# Finite-size free energy of a periodic harmonic crystal: limits and scaling

## 1. Model and conventions

- $N$ atoms of mass $M$, periodic boundaries, short-range harmonic forces, one crystal orientation, no vacancies. The supercell keeps its shape as $N$ grows. Atoms are indistinguishable.
- $F$ is the Helmholtz free energy. The excess is $F_{\rm ex}=F-F_{\rm id}$, with the ideal gas at the same $N,V,T$.
- Worked case: diamond structure, cubic supercells of $m^3$ conventional cells, edge $L=ma$, $N=8m^3$. The sizes are 64, 216 and 512 atoms, $m=2,3,4$.
- Each nearest-neighbour bond has energy $\tfrac12\kappa|\mathbf u_i-\mathbf u_j|^2$. The three polarisations are then degenerate.
- Inputs: $M=$ 28.085 amu, $T=$ 300 K, an assumed lattice constant $a=$ 0.54 nm, and the Si zone-centre optical wavenumber 517 cm$^{-1}$ (compiled value, Ioffe Institute, 300 K). The numbers below belong to this model.

With $\omega_0^2=\kappa/M$ and $\theta_i=k_ia/2$, the squared frequencies are $\omega_0^2(4\pm|f|)$, where $f$ sums the four bond phases. Their product is $\omega_0^4\lambda$:

$$\lambda=16-|f|^2=4(3-\cos\theta_x\cos\theta_y-\cos\theta_y\cos\theta_z-\cos\theta_z\cos\theta_x).$$

At $k=0$ the optical mode has $\omega_{TO}^2=8\omega_0^2$. This fixes $\kappa=M\omega_{TO}^2/8=$ 55.3 N/m. At small $k$, $\lambda\to k^2a^2$, so the sound speed is $v_s=\omega_{TO}a/8=$ 6570 m/s.

## 2. Dimensional analysis

Let $v_a=a^3/8$ be the volume per atom. The variables $N,M,\kappa,a,kT,\hbar$ leave three dimensionless groups:

$$N,\qquad g=v_a\left(\frac{\kappa}{2\pi kT}\right)^{3/2},\qquad x_{TO}=\frac{\hbar\omega_{TO}}{kT}.$$

In the classical limit $F_{\rm ex}/kT$ contains neither $\hbar$ nor $M$, so it depends on $N$ and $g$ alone. Here $g=$ 1930 and $x_{TO}=$ 2.48.

## 3. Large $N$: the mode sum

There are $N_c=N/2$ wavevectors. Put $S_m=\sum_{k\ne0}\ln\lambda$, and let $\ell$ be the Brillouin-zone average of $\ln\lambda$. Use

$$\ln\lambda=\int_0^\infty\frac{dt}{t}\,(e^{-t}-e^{-\lambda t}).$$

Subtracting the bulk average gives

$$S_m-N_c\ell=\int_0^\infty\frac{dt}{t}\left[1-e^{-t}-\Phi\right],\qquad \Phi=\sum_k e^{-\lambda t}-N_c\langle e^{-\lambda t}\rangle .$$

For $m\to\infty$ at fixed $\tau=t/m^2$, $\Phi$ depends on $\tau$ alone. It rises from 0 to 1. Since $\int_0^\infty (dt/t)(e^{-t/m^2}-e^{-t})=2\ln m$,

$$S_m=N_c\ell+2\ln m+A+\frac{b}{m^2}+O(m^{-4}).$$

**Constant $A$.** With $\vartheta(v)=\sum_n e^{-\pi n^2v}$, $u=4\pi\tau$ and $\vartheta(u)=u^{-1/2}\vartheta(1/u)$,

$$A=\gamma-\ln4\pi+\frac23-\int_1^\infty\!dv\,(v^{-1}+v^{1/2})(\vartheta^3-1)=−1.45.$$

**Correction $b$.** With $x_i=k_ia$, the quartic part of $\lambda$ is

$$-\frac1{48}\sum_i x_i^4-\frac1{16}\sum_{i<j}x_i^2x_j^2 .$$

Expanding $e^{-\lambda t}$ to first order in it, and integrating by parts once, gives

$$b=-\frac{\pi}{4}\int_0^\infty\!du\left[\vartheta\vartheta'^2-\tfrac14u^{-7/2}\right]=0.186.$$

**Bulk average.** One angular integral is elementary. By the symmetry $(x,y)\to(\pi-x,\pi-y)$,

$$\ell=\frac{2}{\pi^2}\int_0^{\pi/2}\!\!dx\int_0^{\pi}\!dy\,\ln\!\left[2\left(P+\sqrt{P^2-Q^2}\right)\right]=2.4129,$$

with $P=3-\cos x\cos y$ and $Q=\cos x+\cos y$.

Each wavevector with $k\neq0$ contributes $\tfrac12\ln\lambda$ per polarisation, and the optical modes at $k=0$ contribute $\tfrac12\ln8$ each. Hence

$$\sum_{3N-3}\ln\frac{\omega}{\omega_0}=\frac32(\ln8+S_m)=\frac{3\ell}{4}N+\ln N+O(1).$$

**Other crystals.** For general short-range forces with stable acoustic branches, the acoustic eigenvalues are still homogeneous of degree two at small $k$. The kernel again depends on $t/m^2$, now rising from 0 to 3. Anisotropy changes the constant and leaves the coefficient of $\ln N$ at 1.

## 4. Centre of mass and excess free energy

A translation by a lattice vector only permutes identical atoms. The centre of mass therefore ranges over one primitive cell, $v_c=2v_a$. Its mass is $NM$. With $\Lambda=h/\sqrt{2\pi MkT}$,

$$Z_{\rm cm}=\frac{v_cN^{3/2}}{\Lambda^3},\qquad \frac{F}{kT}=\sum_{3N-3}\ln\frac{\hbar\omega}{kT}-\ln Z_{\rm cm}=Nf-\frac12\ln N+O(1).$$

The ideal gas has $F_{\rm id}/kT=\ln N!+N\ln(\Lambda^3/V)$. Subtraction gives, at any $N=8m^3$ with $m\ge2$,

$$\frac{F_{\rm ex}}{kT}=\frac32(\ln8+S_m)+(N-1)\ln g-\ln2-\frac32\ln N+N\ln N-\ln N!\,.$$

Stirling's formula supplies another $-\tfrac12\ln N$. With $m^{-2}=4N^{-2/3}$,

$$\boxed{\frac{F_{\rm ex}}{NkT}+\frac{\ln N}{N}=f_{\rm ex}+\frac{C}{N}+\frac{6b}{N^{5/3}}+O(N^{-2})}$$

$$f_{\rm ex}=1+\frac{3\ell}4+\ln g,\qquad C=\frac12\ln8+\frac{3A}{2}-\ln(2g)-\frac12\ln2\pi .$$

Here $f_{\rm ex}=$ 10.3735 and $C=$ −10.3. The approach is linear in $1/N$ at leading order.

How does the finite-size part of $F_{\rm ex}/kT$ vary with $N$ at supercell sizes? The plot shows $F_{\rm ex}/kT-Nf_{\rm ex}$, with and without $\ln N$ added, for classical modes at fixed $g=$ 1930; the curves are the expansion without its $O(N^{-2})$ remainder, and the points are the exact mode sums for the three supercells. The difference itself falls steadily as $N$ grows, whereas adding $\ln N$ leaves a nearly constant value close to $C=$ −10.3.

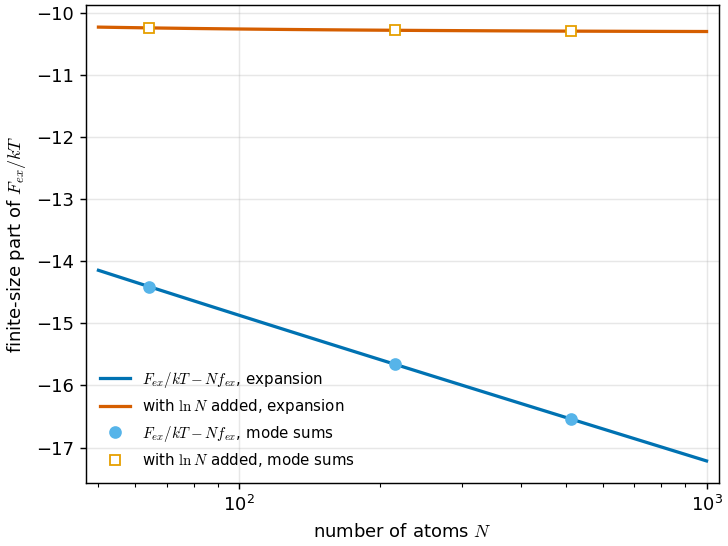

**Dimension $d$.** Each of $d$ acoustic branches gives $(1/d)\ln N$ in $\sum\ln\omega$, so the total is $\ln N$ for every $d$. The centre of mass gives $-(d/2)\ln N$.

| $d$ | $\ln N$ coefficient in $F/kT$ | in $F_{\rm ex}/kT$ |
|---|---|---|
| 1 | $+1/2$ | 0 |
| 2 | 0 | $-1/2$ |
| 3 | $-1/2$ | $-1$ |

## 5. Crossovers in $N$ and $g$

**Logarithm against constant.** Both $-\ln N/N$ and $C/N$ lower the result here. They are equal at $N^*=e^{-C}=$ 3.0 × 10⁴. All three supercells lie below $N^*$, where the constant is the larger term. The logarithm still matters there, because a fit linear in $1/N$ absorbs $C$ and cannot absorb $\ln N$.

**Stiffness.** $C=\ln(g_1/g)$ with $g_1=\sqrt8\,e^{3A/2}/(2\sqrt{2\pi})=$ 0.0637. For $g>g_1$, $C$ is negative. Heating at fixed $\kappa$ and $a$ raises $C$ as $\tfrac32\ln T$.

To place $g_1$, hold all neighbours fixed. The rms displacement of one atom, in units of $v_a^{1/3}$, is then

$$\delta=\sqrt{\frac{3}{8\pi}}\;g^{-1/3}.$$

This is 0.0278 in the worked case and 0.865 at $g=g_1$. The small-displacement premise $\delta\ll1$ thus selects the regime $C<0$.

## 6. Crossover in temperature: quantum modes

For quantum oscillators replace $\ln x$ by $\ln[2\sinh(x/2)]$, $x=\hbar\omega/kT$. For $x<2\pi$ the added part is

$$\ln\frac{2\sinh(x/2)}{x}=\sum_{p\ge1}\frac{(-1)^{p+1}\zeta(2p)}{p}\left(\frac{x}{2\pi}\right)^{2p}=\frac{x^2}{24}-\dots$$

**High temperature.** The sum of $\omega^{2p}$ is the trace of the $p$-th power of the dynamical matrix, which counts closed walks along bonds. A walk that winds round the supercell needs at least $4m$ bonds, since each bond advances $a/4$ along a cube axis. All orders $p<4m$ are therefore strictly proportional to $N$.

- The leading term is $Nx_{TO}^2/16$, or 0.384 per atom. The full sum for 216 atoms is 0.373 per atom.
- With $r=(x_{TO}/2\pi)^2<1$, the size-dependent remainder of the whole supercell is bounded in magnitude by
$$\frac{\pi^2N}{4m}\,\frac{r^{4m}}{1-r},$$
which is 3.2 × 10⁻⁵ for 64 atoms.

The quantum part thus shifts $f$ and, within this bound, leaves the finite-size terms as they are.

**Low temperature.** When $kT$ is far below the lowest nonzero phonon energy, the modes contribute their zero-point energy. The representation

$$\sqrt\lambda=\frac1{2\sqrt\pi}\int_0^\infty dt\,t^{-3/2}(1-e^{-\lambda t})$$

gives a power law in place of the logarithm:

$$F\simeq Ne_0-\frac{3}{2}\,\frac{Z}{\pi^2}\,\frac{\hbar v_s}{L}-kT\ln\frac{v_cN^{3/2}}{\Lambda^3},\qquad Z=\sum_{\mathbf r\in\mathbb Z^3,\,\mathbf r\neq0}|\mathbf r|^{-4}.$$

The same theta-function split as for $A$ gives $Z/\pi^2=\tfrac32+\int_1^\infty dv\,(v+v^{-3/2})(\vartheta^3-1)=$ 1.68. The coefficient of $\ln N$ in $F/kT$ is now $-3/2$. The centre of mass stays classical if $\Lambda/\sqrt N\ll v_c^{1/3}$.

**Where they meet.** In the low-temperature regime the thermal corrections scale as $e^{-2\pi\hbar v_s/(LkT)}$, set by the lowest wavevector $2\pi/L$. In the high-temperature regime write

$$\ln\frac{2\sinh(x/2)}{x}=\sum_{n\ge1}\ln\!\left(1+\frac{x^2}{4\pi^2n^2}\right).$$

For linear dispersion the $n=1$ term has inverse decay length $2\pi kT/\hbar v_s$, so its finite-size part scales as $e^{-2\pi kTL/(\hbar v_s)}$. The exponents are equal at

$$T_\times=\frac{\hbar v_s}{kL}=\frac{\hbar\omega_{TO}}{8mk}.$$

## 7. Numbers for the three supercells

Write $y_N=F_{\rm ex}/(NkT)+\ln N/N$, evaluated from the exact mode sums with classical modes.

| $N$ | $F_{\rm ex}/(NkT)$ | $y_N$ | $T_\times$ (K) |
|---|---|---|---|
| 64 | 10.1483 | 10.2133 | 46.5 |
| 216 | 10.3010 | 10.3259 | 31.0 |
| 512 | 10.3412 | 10.3534 | 23.2 |

At 300 K all three supercells lie above $T_\times$.

**Extrapolation.** Draw a straight line in $1/N$ through the two largest sizes, $N_1<N_2$. Omitting $\ln N/N$ adds an error

$$-\frac{\ln(N_2/N_1)}{N_2-N_1}$$

to the intercept, in units of $kT$ per atom.

| Quantity fitted | Intercept | Error (meV per atom) |
|---|---|---|
| $F_{\rm ex}/(NkT)$ | 10.3706 | −0.076 |
| $y_N$ | 10.3735 | −0.0011 |

The remaining error of the second fit comes from the $6b\,N^{-5/3}$ term at leading order. It is less than one twentieth of the first.